\section*{Solution key: quadrupolar ordering energy of the $Pa3$ molecular crystal, applied to ordered para-D$_2$}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each molecule is a neutral, rigid charge distribution $\rho$ with a symmetry axis and a centre of inversion. The unit vector $\mathbf n$ lies along the axis. Both senses of $\mathbf n$ describe the same molecule.
\item Gaussian units are used. With $z$ measured along the axis from the molecular centre, the quadrupole moment is
\begin{equation}
Q=\tfrac12\int\rho\,(3z^2-r^2)\,d^3r .
\label{Qdef}
\end{equation}
\item The charge distributions of different molecules do not overlap. Of their Coulomb interaction, the leading non-vanishing term in the expansion in inverse distance is kept.
\item The molecular centres form a rigid fcc lattice with cubic edge $a$ and nearest-neighbour distance $R=a/\sqrt2$. The sum runs over the 12 nearest neighbours.
\item Para-D$_2$ denotes the species with odd rotational quantum number $J$. Every molecule is held in the level $J=1$, and the crystal state is a product of single-molecule states.
\end{enumerate}

Required are the pair energy, the energy per molecule for fixed axes, and the energy per molecule for $J=1$ rotors.

\subsection*{(a) Pair energy as a fourth derivative}

Let $M_{ab}=\int\rho\,x_ax_b\,d^3r$ be the second moment of a molecule. Axial symmetry leaves two independent components, $M_\parallel$ along $\mathbf n$ and $M_\perp$ across it. Equation \eqref{Qdef} gives $Q=\frac12(3M_\parallel-M_\parallel-2M_\perp)=M_\parallel-M_\perp$, so
\begin{equation}
M_{ab}=M_\perp\delta_{ab}+Q\,n_an_b .
\label{moment}
\end{equation}

Let $\mathbf R$ point from the centre of molecule 1 to that of molecule 2, and let $\mathbf x$ and $\mathbf y$ be positions relative to the respective centres. The interaction is
\begin{equation}
V=\iint\frac{\rho_1(\mathbf x)\,\rho_2(\mathbf y)}{|\mathbf R+\mathbf y-\mathbf x|}\,d^3x\,d^3y .
\end{equation}
The integrand is expanded in powers of $\mathbf x$ and $\mathbf y$. Terms of order zero in either variable vanish by neutrality. Terms of odd order in either variable vanish by inversion symmetry. The leading survivor is therefore of second order in both. Its Taylor coefficient is $\frac1{2!}\cdot\frac1{2!}$, and the two minus signs from $-\mathbf x$ cancel:
\begin{equation}
V=\tfrac14\,M^{(1)}_{ab}M^{(2)}_{cd}\,\partial_a\partial_b\partial_c\partial_d\frac1R ,
\label{bilinear}
\end{equation}
with summation over repeated indices. Since $\nabla^2(1/R)=0$ for $R\neq0$, the parts of \eqref{moment} proportional to $\delta_{ab}$ drop out. For equal molecules,
\begin{equation}
V=\frac{Q^2}{4}\,(\mathbf n_1\!\cdot\!\nabla)^2(\mathbf n_2\!\cdot\!\nabla)^2\,\frac1R .
\label{fourth}
\end{equation}

\subsection*{(b) Evaluation of the derivatives}

Write $p=\mathbf n_1\cdot\mathbf R$, $q=\mathbf n_2\cdot\mathbf R$, $g=\mathbf n_1\cdot\mathbf n_2$ and $D=\mathbf n_1\cdot\nabla$. The first pair of derivatives gives
\begin{equation}
(\mathbf n_2\!\cdot\!\nabla)^2\frac1R=\frac{3q^2}{R^5}-\frac1{R^3}.
\end{equation}
For the second pair, the rules $Dp=1$, $Dq=g$ and $DR^{-k}=-kpR^{-k-2}$ yield
\begin{align}
D^2R^{-3}&=-3R^{-5}+15p^2R^{-7},\\
D^2\!\left(q^2R^{-5}\right)&=2g^2R^{-5}-20\,g\,p\,q\,R^{-7}-5q^2R^{-7}+35p^2q^2R^{-9}.
\end{align}
Three times the second line minus the first is the required fourth derivative. Let $c_i=\mathbf n_i\cdot\mathbf R/R$ be the cosine of the angle between axis $i$ and the line of centres. Then $p=Rc_1$, $q=Rc_2$, and \eqref{fourth} becomes
\begin{equation}
V=\frac{3Q^2}{4R^5}\left[1-5c_1^2-5c_2^2+35c_1^2c_2^2-20\,g\,c_1c_2+2g^2\right].
\label{vecform}
\end{equation}

Let $s_i\ge0$ be the corresponding sines and $\phi$ the angle between the planes that contain $\mathbf R$ and one axis each. Splitting both axes into parts along and across $\mathbf R$ gives $g=c_1c_2+s_1s_2\cos\phi$. Completing the square,
\begin{equation}
2g^2-20\,g\,c_1c_2=2(g-5c_1c_2)^2-50c_1^2c_2^2 ,
\end{equation}
and inserting $g-5c_1c_2=s_1s_2\cos\phi-4c_1c_2$ leads to
\begin{equation}
V=\frac{3Q^2}{4R^5}\left[1-5c_1^2-5c_2^2-15c_1^2c_2^2+2\,(s_1s_2\cos\phi-4c_1c_2)^2\right].
\label{angular}
\end{equation}

Three special arrangements follow by substitution.
\begin{itemize}
\item T-shaped pair, $c_1=1$, $c_2=0$: the bracket is $1-5=-4$, so $V=-3\,Q^2/R^5$.
\item Parallel pair side by side, $c_1=c_2=0$, $\phi=0$: the bracket is $1+2=3$, so $V=+\frac94\,Q^2/R^5$.
\item Collinear pair, $c_1=c_2=1$: the bracket is $1-5-5-15+32=8$, so $V=+6\,Q^2/R^5$.
\end{itemize}

Turning axis 2 away from the line of centres lowers the pair energy when axis 1 lies along that line ($c_1=1$), but raises it when axis 1 lies across it ($c_1=0$). The energy is plotted in units of $Q^2/R^5$ against the angle $\theta_2$ between axis 2 and $\mathbf R$, with axis 1 held fixed and, for $c_1=0$, with $\phi=0$ or $\phi=\pi/2$. All three curves have their lowest value, $-3$, at the T-shaped arrangement.

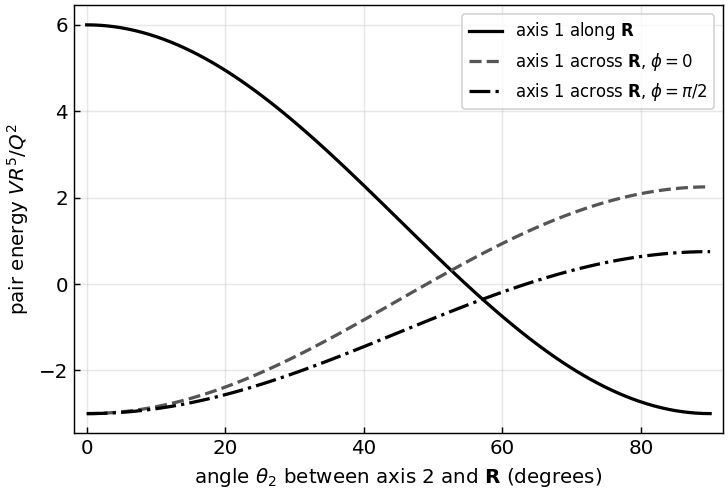

\subsection*{(c) Geometry of the $Pa3$ structure}

The fcc lattice is divided into four simple cubic sublattices, and each receives one cube diagonal as its molecular axis. The energy depends on which diagonal goes to which sublattice. The $Pa3$ assignment is listed below, with $\mathbf n=\boldsymbol\nu/\sqrt3$:
\begin{equation}
\begin{array}{c|c|c|ccc}
\text{sublattice}&\text{position}/a&\boldsymbol\nu&\nu_x\nu_y&\nu_y\nu_z&\nu_z\nu_x\\ \hline
O&(0,0,0)&(1,1,1)&+&+&+\\
A&(\frac12,\frac12,0)&(1,-1,-1)&-&+&-\\
B&(0,\frac12,\frac12)&(-1,1,-1)&-&-&+\\
C&(\frac12,0,\frac12)&(-1,-1,1)&+&-&-
\end{array}
\label{table}
\end{equation}

A nearest-neighbour vector has the direction $\hat{\mathbf R}=(\sigma_k\mathbf e_k+\sigma_l\mathbf e_l)/\sqrt2$, where $k\neq l$ are two Cartesian directions and $\sigma_k,\sigma_l=\pm1$. For an axis $\boldsymbol\nu/\sqrt3$ this gives
\begin{equation}
c^2=\frac{(\sigma_k\nu_k+\sigma_l\nu_l)^2}{6}=\frac{1+\sigma_k\sigma_l\,\nu_k\nu_l}{3}.
\label{csq}
\end{equation}
Hence $c^2$ is $\frac23$ or $0$, according to the sign of $\sigma_k\sigma_l\nu_k\nu_l$.

The positions in \eqref{table} show which plane holds the vectors between two sublattices: $xy$ for $OA$ and $BC$, $yz$ for $OB$ and $AC$, $zx$ for $OC$ and $AB$. In the column of that plane, the two sublattices of each pair have opposite signs. By \eqref{csq}, every nearest-neighbour pair therefore has $c^2=\frac23$ for one molecule and $c^2=0$ for the other. In particular,
\begin{equation}
c_1c_2=0,\qquad c_1^2+c_2^2=\tfrac23 .
\end{equation}
The scalar product of any two different vectors $\boldsymbol\nu$ in \eqref{table} is $-1$, so $g=-\frac13$ for every pair.

\subsection*{(d) Energy for fixed axes}

With these values, \eqref{vecform} gives the same energy for each nearest-neighbour pair:
\begin{equation}
V_{\rm nn}=\frac{3Q^2}{4R^5}\left[1-\frac{10}{3}+\frac29\right]
=\frac{3Q^2}{4R^5}\left(-\frac{19}{9}\right)=-\frac{19}{12}\,\frac{Q^2}{R^5}.
\label{pair}
\end{equation}
A molecule has 12 nearest neighbours, and each pair energy is shared by two molecules. The energy per molecule is
\begin{equation}
\frac{E_{\rm fixed}}{N}=\frac12\cdot12\,V_{\rm nn}=-\frac{19}{2}\,\frac{Q^2}{R^5}.
\label{fixed}
\end{equation}

\subsection*{(e) Orienting field at one site}

It remains to find which $J=1$ state the neighbours favour. Let the molecule at the origin have a variable axis $\mathbf u$, while its neighbours keep their axes from \eqref{table}. By \eqref{fourth}, its energy has the form $W(\mathbf u)=F_{ab}u_au_b$ with a symmetric tensor $F$. The trace of $F$ vanishes because $\nabla^2(1/R)=0$.

The cyclic permutation $x\to y\to z\to x$ is a rotation by one third of a turn about $\mathbf n=(1,1,1)/\sqrt3$. It carries $A\to B\to C\to A$ in positions and axes, so $F$ is invariant under it. The vector $F\mathbf n$ is then invariant too and must lie along $\mathbf n$. In the plane across $\mathbf n$, two different eigenvalues would single out a line that this rotation does not preserve, so the two eigenvalues are equal. A traceless tensor of this kind is proportional to $n_an_b-\frac13\delta_{ab}$. With $P_2(x)=\frac12(3x^2-1)$, the energy is thus proportional to $P_2(\mathbf u\cdot\mathbf n)$. The factor follows from $W(\mathbf n)=12\,V_{\rm nn}$:
\begin{equation}
W(\mathbf u)=-19\,\frac{Q^2}{R^5}\,P_2(\mathbf u\cdot\mathbf n).
\label{field}
\end{equation}

The other sites are equivalent. The half-turn $(x,y,z)\to(x,-y,-z)$ followed by the shift $(\frac12,\frac12,0)a$ exchanges $O$ with $A$ and $B$ with $C$, in positions and axes. Combined with the cyclic permutation, it carries $O$ to every other sublattice.

\subsection*{(f) Molecules in the level $J=1$}

The molecular axis $\mathbf u$ is now a quantum variable. The rotational kinetic energy is the same for all three states of the level $J=1$ and does not affect their order. Let $m$ be the projection of the angular momentum on the local axis $\mathbf n$. The state $m=0$ has the angular density $3(\mathbf u\cdot\mathbf n)^2/4\pi$. The isotropic average needed is
\begin{equation}
\overline{u_au_bu_cu_d}=\tfrac1{15}\left(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}\right).
\label{iso}
\end{equation}
Its form is fixed by isotropy and by symmetry in the indices. Its factor is fixed by setting $a=b$, $c=d$ and summing, which gives 1 on the left and $(9+3+3)/15$ on the right. Therefore
\begin{equation}
\langle u_au_b\rangle_{m=0}=3\,n_cn_d\,\overline{u_au_bu_cu_d}=\tfrac15\delta_{ab}+\tfrac25n_an_b .
\label{m0}
\end{equation}
The states $m=\pm1$ have the density $3[1-(\mathbf u\cdot\mathbf n)^2]/8\pi$, and the same average gives
\begin{equation}
\langle u_au_b\rangle_{m=\pm1}=\tfrac25\delta_{ab}-\tfrac15n_an_b .
\label{m1}
\end{equation}

The parts with $\delta_{ab}$ drop out of the interaction, as in part (a). A molecule with $m=0$ thus acts as a fixed quadrupole $\frac25Q$ along $\mathbf n$, and one with $m=\pm1$ as a fixed quadrupole $-\frac15Q$ along $\mathbf n$. Equation \eqref{bilinear} is linear in the moment of each molecule, and averages factorise in a product state. With all molecules in $m=0$, every pair energy is therefore multiplied by $\left(\frac25\right)^2=\frac4{25}$, and \eqref{fixed} becomes
\begin{equation}
\boxed{\;\frac{E_{\rm ord}}{N}=-\frac{4}{25}\cdot\frac{19}{2}\,\frac{Q^2}{R^5}=-\frac{38}{25}\,\frac{Q^2}{R^5}\;}
\label{final}
\end{equation}

The zero of this energy is the orientationally disordered product state, in which each molecule occupies the three states $m$ with equal weight. There $\langle u_au_b\rangle=\frac13\delta_{ab}$, and the interaction averages to zero.

The choice $m=0$ is self-consistent. When the neighbours are in $m=0$, the field \eqref{field} is reduced by the factor $\frac25$. It is axial about $\mathbf n$ and hence diagonal in $m$. From \eqref{m0} and \eqref{m1}, $\langle P_2\rangle$ is $\frac25$ for $m=0$ and $-\frac15$ for $m=\pm1$. Raising one molecule to $m=\pm1$ with its neighbours unchanged costs
\begin{equation}
\Delta=\frac25\cdot19\left(\frac25+\frac15\right)\frac{Q^2}{R^5}=\frac{114}{25}\,\frac{Q^2}{R^5}>0 ,
\label{gap}
\end{equation}
so $m=0$ is the lowest state in the field that it helps to create.

\subsection*{(g) Numerical illustration: a model of ordered para-D$_2$}

The model crystal has an assumed quadrupole moment $Q=0.5\,ea_0^2$, where $e$ is the elementary charge and $a_0$ the Bohr radius, and an assumed nearest-neighbour distance $R=3.6$~\AA. In SI units $Q^2$ is replaced by $Q^2/4\pi\varepsilon_0$. The energy scale, divided by the Boltzmann constant $k_B$, is
\begin{equation}
\frac{1}{k_B}\,\frac{Q^2}{4\pi\varepsilon_0R^5}=5.42\ \mathrm{K}.
\end{equation}
Equation \eqref{final} then gives the ordering energy per molecule,
\begin{equation}
\frac{E_{\rm ord}}{Nk_B}=-8.23\ \mathrm{K},
\end{equation}
which equals $-0.710$~meV per molecule or $-68.5$~J/mol. Fixed axes with the same $Q$ and $R$ would give $-51.5$~K per molecule by \eqref{fixed}. The cost of raising one molecule to $m=\pm1$ is $\Delta/k_B=24.7$~K by \eqref{gap}. These values belong to the model with the two assumed parameters.